# Finite-layer BET and GAB isotherms from a single partition function

**Question.** I want the adsorption isotherm of a vapour on pore walls that leave room for at most $N$ molecular layers. The target is

$$\frac{n}{n_m}=\frac{Cx\,[1-(N+1)x^N+Nx^{N+1}]}{(1-x)\,[1+(C-1)x-Cx^{N+1}]},\qquad x=\frac{p}{p_0}.$$

How does it follow from statistical mechanics, and does it reduce to Langmuir for $N=1$? In the GAB (Guggenheim–Anderson–de Boer) version $x$ becomes $kx$. What happens to $C$ in that replacement, and when does the uptake stay finite at saturation? A worked case for N₂ in narrow-pore silica would help.

---

**Answer.** Both isotherms are the mean height of a column of molecules on one adsorption site. I derive the version with an energy offset first; the formula in the question is its case $k=1$.

## Premises

1. The wall has $M$ equivalent, independent sites. Each carries a column of $j=0,1,\dots,N$ molecules, and different columns do not interact.
2. A molecule in the first layer contributes a factor $q_1$ to the partition function, and a molecule in any higher layer contributes $q_m$. Both factors include the Boltzmann factor of the binding energy and depend on temperature alone.
3. The adsorbate is in equilibrium with an ideal gas at temperature $T$ and pressure $p\le p_0$, where $p_0$ is the saturation pressure of the bulk liquid.

The symbol $n$ is the adsorbed amount, and $n_m$ is the amount at one molecule per site. Hence $n/n_m=\langle j\rangle$, the mean column height.

## Step 1: from chemical potential to relative pressure

Let $\mu_0$ be the chemical potential at liquid–vapour coexistence. For an ideal gas at fixed temperature,

$$\mu=\mu_0+k_BT\ln\frac{p}{p_0}.$$

With $\lambda=e^{\mu/k_BT}$ and the definition $q_l=e^{-\mu_0/k_BT}$, this becomes

$$q_l\lambda=x .$$

The factor $q_l$ is the liquid's reference value. I compare the two adsorbed states with it:

$$A=\frac{q_1}{q_l}=e^{E_1/k_BT},\qquad k=\frac{q_m}{q_l}=e^{-\Delta/k_BT}.$$

These equations define $E_1$ and $\Delta$, which are free energies per molecule. A positive $E_1$ means that the first layer is favoured over the liquid. A positive $\Delta$ means that the higher layers are disfavoured relative to the liquid. If the states differ from the liquid reference in binding energy alone, $E_1$ and $\Delta$ are energy offsets.

The BET premise is $q_m=q_l$, so $\Delta=0$ and $k=1$. The GAB premise leaves $k$ free.

## Step 2: the grand partition function of a site

A column of height $j\ge1$ has one first-layer molecule and $j-1$ higher ones. Its grand-canonical weight is

$$w_j=q_1q_m^{\,j-1}\lambda^j=\frac{q_1}{q_m}(q_m\lambda)^j=C\,y^j,$$

with

$$C=\frac{q_1}{q_m}=\frac{A}{k},\qquad y=q_m\lambda=kx .$$

The empty site has $w_0=1$. The site partition function is therefore

$$\xi=1+C\sum_{j=1}^{N}y^j .$$

Since the columns are independent, the sum over all configurations factorises into $\Xi=\xi^M$. The mean number of molecules is $\lambda\,\partial\ln\Xi/\partial\lambda$. At fixed temperature $y\propto\lambda$ and $C$ is constant, so division by $M$ gives

$$\frac{n}{n_m}=\langle j\rangle=y\frac{\partial\ln\xi}{\partial y}
=\frac{C\sum_{j=1}^N j\,y^j}{1+C\sum_{j=1}^N y^j}.\tag{1}$$

This answers the question about $C$. Replacing $x$ by $kx$ is correct when $C$ denotes $q_1/q_m$, the first layer compared with the higher layers. If the first layer is compared with the liquid instead, its parameter is $A=Ck$.

## Step 3: the two finite sums

Let $S=\sum_{j=1}^N y^j$. In $S-yS$ all terms cancel except the first and the last:

$$(1-y)S=y-y^{N+1}\quad\Rightarrow\quad S=\frac{y(1-y^N)}{1-y}.$$

Let $U=\sum_{j=1}^N j\,y^j$. In $U-yU$ the power $y^j$ has coefficient $j-(j-1)=1$ for $1\le j\le N$, and $y^{N+1}$ has coefficient $-N$:

$$(1-y)U=S-Ny^{N+1}.$$

Inserting $S$ and using the common denominator gives

$$U=\frac{y-y^{N+1}-Ny^{N+1}(1-y)}{(1-y)^2}
=\frac{y\,[1-(N+1)y^N+Ny^{N+1}]}{(1-y)^2}.$$

The denominator of (1) is

$$1+CS=\frac{1-y+Cy-Cy^{N+1}}{1-y}=\frac{1+(C-1)y-Cy^{N+1}}{1-y}.$$

Dividing $CU$ by $1+CS$ cancels one factor $1-y$:

$$\boxed{\frac{n}{n_m}=\frac{Cy\,[1-(N+1)y^N+Ny^{N+1}]}{(1-y)\,[1+(C-1)y-Cy^{N+1}]},\qquad y=kx}\tag{2}$$

For $k=1$ this is the finite-layer BET isotherm of the question. For general $k$ it is the finite-layer GAB isotherm.

At $y=1$ the closed form reads $0/0$, but the sums in (1) are regular. There $U=N(N+1)/2$ and $S=N$, so

$$\left.\frac{n}{n_m}\right|_{y=1}=\frac{C\,N(N+1)}{2(1+CN)}.\tag{3}$$

## Step 4: one layer and unlimited layers

**One layer.** For $N=1$ the brackets factorise:

$$1-2y+y^2=(1-y)^2,\qquad 1+(C-1)y-Cy^2=(1-y)(1+Cy).$$

Equation (2) becomes

$$\frac{n}{n_m}=\frac{Cy}{1+Cy}=\frac{Ax}{1+Ax},$$

which is the Langmuir isotherm. The offset $k$ has dropped out because no molecule sits in a higher layer.

**Unlimited layers.** For $y<1$ both $y^N$ and $Ny^N$ tend to zero as $N\to\infty$, so

$$\frac{n}{n_m}\to\frac{Cy}{(1-y)[1+(C-1)y]}
=\frac{Ckx}{(1-kx)[1+(C-1)kx]}.\tag{4}$$

This is the usual GAB isotherm, and $k=1$ gives the usual BET isotherm.

## Step 5: what the layer limit changes

Let $\langle j\rangle_N$ and $\xi_N$ belong to the limit $N$. Allowing one more layer adds one state, whose probability is $P=Cy^{N+1}/\xi_{N+1}$. The other states keep their relative weights, so

$$\langle j\rangle_{N+1}=(1-P)\langle j\rangle_N+P(N+1),$$

$$\langle j\rangle_{N+1}-\langle j\rangle_N=P\,\bigl(N+1-\langle j\rangle_N\bigr)>0.\tag{5}$$

The inequality holds because $\langle j\rangle_N\le N$. At equal $C$ and $y$, a tighter layer limit thus gives a smaller uptake.

At low pressure $P\to Cy^{N+1}$ and $\langle j\rangle_N\to0$. The difference in (5) then starts with $(N+1)Cy^{N+1}$. Further layers contribute from higher powers on, so this is also the leading difference between (4) and (2). The first $N$ powers of pressure carry no trace of the limit.

## Step 6: what the offset changes

To isolate the offset, hold the first-layer parameter $A$ fixed. The weights are $w_j=Ak^{j-1}x^j$ for $j\ge1$, so $\partial\ln w_j/\partial\ln k=g_j$ with $g_j=j-1$ for $j\ge1$ and $g_0=0$. Differentiating the mean with normalised probabilities $P_j=w_j/\xi$ gives a covariance:

$$\frac{\partial\langle j\rangle}{\partial\ln k}=\langle jg\rangle-\langle j\rangle\langle g\rangle
=\frac12\sum_{i,j}P_iP_j\,(i-j)(g_i-g_j)\ge0.\tag{6}$$

Each term is non-negative because $g_j$ never decreases with $j$. For $N\ge2$ the pair of heights 1 and 2 makes the sum positive. Disfavouring the higher layers, $k<1$, therefore lowers the uptake at every $x>0$.

## Step 7: saturation

There are two separate ways to keep the uptake finite at $x=1$.

**A finite $N$.** The mean of heights between 0 and $N$ cannot exceed $N$, whatever the value of $k$. For $k=1$ we have $C=A$, and (3) gives

$$\frac{n}{n_m}=\frac{N+1}{2}\,\frac{AN}{1+AN}<\frac{N+1}{2}.$$

By (6), the same upper bound holds for $k<1$. With $k\le1$ and $N\ge2$, the columns are thus not full at saturation: at $k=1$ all heights from 1 to $N$ have equal weight.

**Unlimited layers with $k<1$.** Then $y=kx$ stays below 1 up to saturation, and (4) with $Ck=A$ gives

$$\left.\frac{n}{n_m}\right|_{x=1}=\frac{A}{(1-k)(1-k+A)}<\frac{1}{1-k}.\tag{7}$$

For $k=1$ the unlimited isotherm diverges as $x\to1$. For $k>1$ it diverges at $x=1/k$, below saturation. The condition $k<1$ is therefore needed for unlimited layers, but not for a finite $N$.

## Numerical illustration: N₂ in a narrow-pore silica film

Take a model nanoporous silica dielectric film on a wafer, exposed to N₂ at 77 K. The pores are flat slits, and their edges carry no sites. The assumed parameters are:

| Quantity | Assumed value |
|---|---|
| First-layer preference $E_1$ | 30 meV |
| Higher-layer offset $\Delta$ | 1.5 meV |
| Slit width $w$ | 1.5 nm |
| Thickness $d$ of one layer | 0.35 nm |
| Site density $s$ on the walls | 6 nm⁻² |
| Slit volume fraction $\phi$ | 0.3 |
| Film thickness $t$ | 200 nm |

Each wall's columns may fill half the slit. The room is $w/(2d)=$ 2.14 layers, and rounding down gives $N=2$.

The definitions in Steps 1 and 2 give $A=$ 91.9, $k=$ 0.798 and $C=A/k=$ 115. At $x=$ 0.5 this means $y=kx=$ 0.399, and (2) gives $n/n_m=$ 1.27.

The table compares four cases with the same $E_1$. The BET columns have $k=1$.

| $x$ | GAB, $N=2$ | BET, $N=2$ | GAB, unlimited | BET, unlimited |
|---|---|---|---|---|
| 0.2 | 1.09 | 1.12 | 1.14 | 1.20 |
| 0.5 | 1.27 | 1.31 | 1.64 | 1.98 |
| 1 | 1.44 | 1.49 | 4.93 | diverges |

At $x=$ 0.5, starting from unlimited BET, the layer limit alone lowers $n/n_m$ by 0.664, while the offset alone lowers it by 0.337. At this pressure the limit has the larger effect. At saturation the unlimited GAB value is finite, but it exceeds the two layers that fit on each wall. The finite-layer value respects that room and lies below the bound $(N+1)/2=3/2$.

Step 5 is illustrated by the GAB isotherms for different layer limits $N$, plotted against relative pressure at fixed $T=$ 77 K, $E_1=$ 30 meV and $\Delta=$ 1.5 meV. The curves start together at low pressure and fan out towards saturation, with a smaller uptake for a tighter limit. The larger $N$ is, the longer the curve follows the unlimited isotherm.

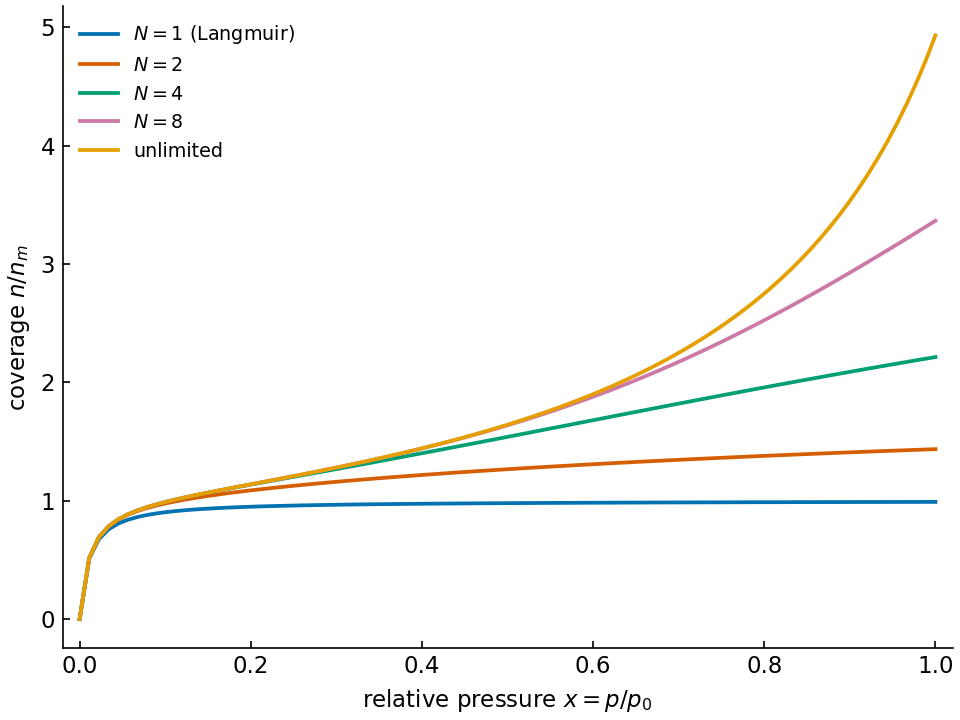

To convert the coverage into a mass, note that a slit has wall area $2/w$ per unit of its volume. The film holds slit volume $\phi t$ per unit wafer area, so its wall area per wafer area is $2\phi t/w=$ 80. With molecular mass $m=$ 28 amu, the adsorbed mass per wafer area is

$$\frac{m_{\rm ads}}{\text{wafer area}}=m\,s\,\frac{2\phi t}{w}\,\frac{n}{n_m}.$$

At $x=$ 0.5 the two-layer GAB isotherm gives 0.0282 g/m² of adsorbed N₂ for this model film.